Hückel levels of dodecahedral C₂₀ from double cosets

General statement

Let a finite group G permute N orthonormal orbitals transitively and without sign changes, g|j⟩ = |g·j⟩. Let S be the subgroup that fixes site 0, so that N = |G|/|S|. The orbitals carry Ind(1), the representation induced from the trivial representation of S. Assume that it is multiplicity-free, meaning that no irreducible representation Γ occurs more than once, and that the one-electron Hamiltonian Ĥ commutes with G.

The matrix element ⟨g·0|Ĥ|0⟩ is unchanged when g is multiplied on either side by an element of S. It therefore has one value t_D on each double coset D = SgS. The operations in D send site 0 to a shell of k_D = |D|/|S| sites.

By Schur's lemma, Ĥ has a single eigenvalue E_Γ on each Γ that occurs. For dimension d_Γ and character χ_Γ, the projector onto Γ is P_Γ = (d_Γ/|G|) Σ_g χ_Γ(g) g⁻¹. All sites are equivalent, so d_Γ E_Γ = Tr(P_Γ Ĥ) = N⟨0|P_Γ Ĥ|0⟩. Inserting the projector and collecting terms by double coset gives

E_Γ = Σ_D t_D k_D ω_Γ(D),   ω_Γ(D) = (1/|D|) Σ_(g∈D) χ_Γ(g).   (1)

The levels are linear in the t_D, with coefficients fixed by the group. Since χ_Γ(sgs′) = χ_Γ(gs′s) for s and s′ in S, ω_Γ(D) is also the average of χ_Γ over the |S| operations that take site 0 to one chosen site of the shell.

The twenty-orbital model

Place one outward-pointing p orbital on each vertex of a regular dodecahedron, and take the orbitals as orthonormal. With τ = (1 + √5)/2, the vertices are (±1, ±1, ±1) and the cyclic permutations of (0, ±1/τ, ±τ). Site 0 is (1, 1, 1). Then G = Ih, of order 120, and S = C₃v, of order 6.

Shell r holds the k_r sites that lie r bonds from site 0, at an angle θ from it as seen from the centre:

r | 0 | 1 | 2 | 3 | 4 | 5
k_r | 1 | 3 | 6 | 6 | 3 | 1
cos θ | 1 | √5/3 | 1/3 | −1/3 | −√5/3 | −1

The threefold rotations of S cycle shell 1, and each mirror exchanges the two outer neighbours of the shell-1 site that lies in it. Inversion commutes with S and maps shell r onto shell 5 − r. Thus S is transitive on each shell, and there are six double cosets. The general invariant Hamiltonian is

Ĥ = Σ_r t_r A_r,

where the t_r are real and A_r has entries 1 between sites r bonds apart and 0 elsewhere. The Hückel parameters are α = t₀ and β = t₁, and A₁ is the adjacency matrix.

Direct solution

Let Q project onto an eigenspace of A₁ with eigenvalue x and dimension m. Because Q commutes with G, the vector Q|0⟩ is constant on each shell, and ⟨0|Q|0⟩ = m/20 is nonzero. Every eigenvalue therefore has an eigenvector described by six shell amplitudes f_r. We can choose it with parity p = ±1, so that f_(5−r) = p f_r.

A site in shell 1 has one neighbour in shell 0 and two in shell 2. A site in shell 2 has one neighbour in each of shells 1, 2 and 3. The eigenvalue problem reduces to three equations:

x f₀ = 3f₁,
x f₁ = f₀ + 2f₂,
x f₂ = f₁ + (1 + p)f₂.

With f₀ = 1, the first two give f₁ = x/3 and f₂ = (x² − 3)/6. The third becomes

(x − 3)(x − 1)(x + 2) = 0 for p = +1,
x(x² − 5) = 0 for p = −1.

The six roots are distinct, so each has one such vector f, and Q|0⟩ = (m/20)f. The condition Q² = Q then fixes the degeneracy:

m = 20 / Σ_r k_r f_r² = 60/(x⁴ − 4x² + 15).   (2)

For x = 3, √5, 1, 0, −2, −√5 this gives m = 1, 3, 5, 4, 4, 3. The images of f under G span its eigenspace, so the whole eigenspace has parity p.

The bond graph has no triangles or squares, so A₂ = A₁² − 3. The matrix A₅ is the inversion, so A₃ = A₅A₂ and A₄ = A₅A₁. The levels of the general Hamiltonian are therefore

E = t₀ + t₁x + t₂(x² − 3) + p[t₃(x² − 3) + t₄x + t₅].   (3)

The same levels from characters

To use (1), we sort the rotations by the shell to which they send site 0. A rotation by φ about an axis at angle γ to that site moves it through θ, where cos θ = cos²γ + sin²γ cos φ. The axes pass through face centres, vertices and edge midpoints, and the coordinates give:

class | φ | numbers of axes | cos²γ | shells reached
C₅ | ±2π/5 | 3, 3 | (5 + 2√5)/15, (5 − 2√5)/15 | 1, 2
C₅² | ±4π/5 | 3, 3 | (5 + 2√5)/15, (5 − 2√5)/15 | 2, 4
C₃ | ±2π/3 | 1, 3, 6 | 1, 5/9, 1/9 | 0, 2, 3
C₂ | π | 3, 6, 3, 3 | τ²/3, 1/3, 1/(3τ²), 0 | 1, 3, 4, 5

Conjugation by S preserves classes and makes the sites of a shell equivalent. Dividing the counts by k_r therefore gives the classes of the three rotations R_r that take site 0 to one site of shell r. With e the identity,

R₀ = (e, C₃, C₃),   R₁ = (C₅, C₅, C₂),   R₂ = (C₅, C₅², C₃),
R₃ = (C₃, C₃, C₂),   R₄ = (C₅², C₅², C₂),   R₅ = (C₂, C₂, C₂).

The characters of the rotations are:

Γ | e | C₅ | C₅² | C₃ | C₂
Ag, Au | 1 | 1 | 1 | 1 | 1
T1g, T1u | 3 | τ | 1 − τ | 0 | −1
T2g, T2u | 3 | 1 − τ | τ | 0 | −1
Gg, Gu | 4 | −1 | −1 | 1 | 0
Hg, Hu | 5 | 0 | 0 | −1 | 1

The three improper operations that reach the same site are the inversion times the rotations that reach the opposite site. Inversion multiplies a character by p, which is +1 for the label g and −1 for u. Writing χ(R_r) for the sum over three rotations,

ω_Γ(r) = [χ_Γ(R_r) + p χ_Γ(R_(5−r))]/6.   (4)

By Frobenius reciprocity, ω_Γ(0) is the multiplicity of Γ. It is 0 for Au, T1g, T2g and Hu, and 1 for the other six, so the orbit is multiplicity-free. The coefficients k_r ω_Γ(r) in (1) are:

Γ | d_Γ | r = 0 | r = 1 | r = 2 | r = 3 | r = 4 | r = 5
Ag | 1 | 1 | 3 | 6 | 6 | 3 | 1
T1u | 3 | 1 | √5 | 2 | −2 | −√5 | −1
Hg | 5 | 1 | 1 | −2 | −2 | 1 | 1
Gu | 4 | 1 | 0 | −3 | 3 | 0 | −1
Gg | 4 | 1 | −2 | 1 | 1 | −2 | 1
T2u | 3 | 1 | −√5 | 2 | −2 | √5 | −1

The column r = 1 lists the six roots x. Each row equals the coefficients in (3), and d_Γ equals m from (2). The two solutions thus agree for every choice of the t_r, and the shell amplitudes are the averaged characters, f_r = ω_Γ(r).

Numbers

Set t₀ = 0 as the energy zero. Assume the model values t₁ = −2.5 eV and t₂ = −0.25 eV, with t₃ = t₄ = t₅ = 0. The model's levels, in eV, are:

Γ | from (1), t₂ omitted | from (1), t₂ included | 20 × 20 diagonalisation, t₂ included
Ag | -7.500 | -9.000 | -9.000
T1u | -5.590 | -6.090 | -6.090
Hg | -2.500 | -2.000 | -2.000
Gu | 0 | 0.750 | 0.750
Gg | 5.000 | 4.750 | 4.750
T2u | 5.590 | 5.090 | 5.090

Of twenty non-interacting π electrons, eighteen fill Ag, T1u and Hg. The other two occupy the fourfold Gu level, which lies −t₁ − t₂ = 2.75 eV above Hg, so the model has an open shell.

The projectors P_Γ do not contain the t_r, so levels cross without mixing as these parameters change. With t₃ = t₄ = t₅ = 0, Gg and T2u cross at t₂/t₁ = √5 − 2 = 0.236.

The T2u level falls twice as fast as Gg and passes straight through it, leaving Gg as the highest level, while the partly filled Gu level rises from zero. The lines are these three upper levels from (1), plotted against t₂/t₁ with t₁ = −2.5 eV and t₀ = t₃ = t₄ = t₅ = 0. The model value t₂/t₁ = 0.10 lies to the left of the marked crossing.

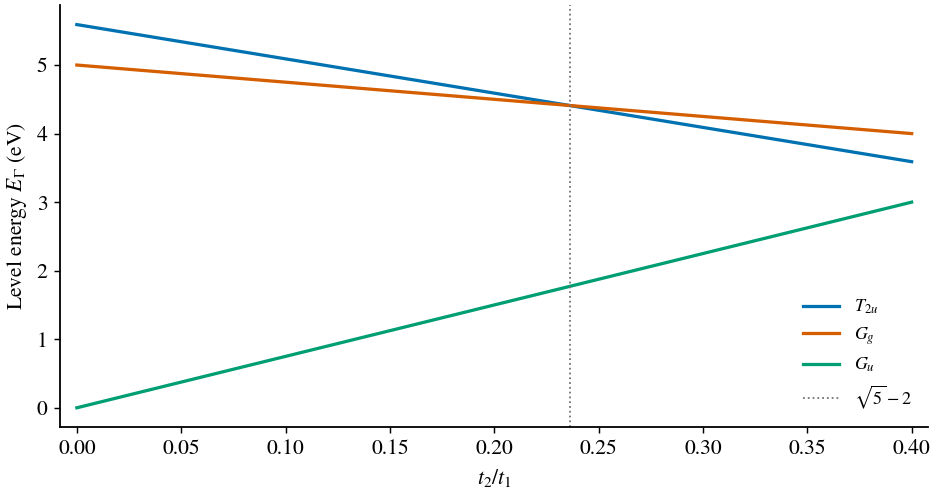

The role of multiplicity

If Γ occurs more than once, the trace that led to (1) gives the sum of its levels, one for each copy. To see this in the model, replace Ih by its rotation subgroup I, with S = C₃. Then Gg and Gu become the same representation, with multiplicity χ(R₀)/3 = 2. Applied to A₁, the right side of (1) is χ(R₁) = −2, the sum of the eigenvalues 0 and −2. Including the inversion separates the two copies and determines each level.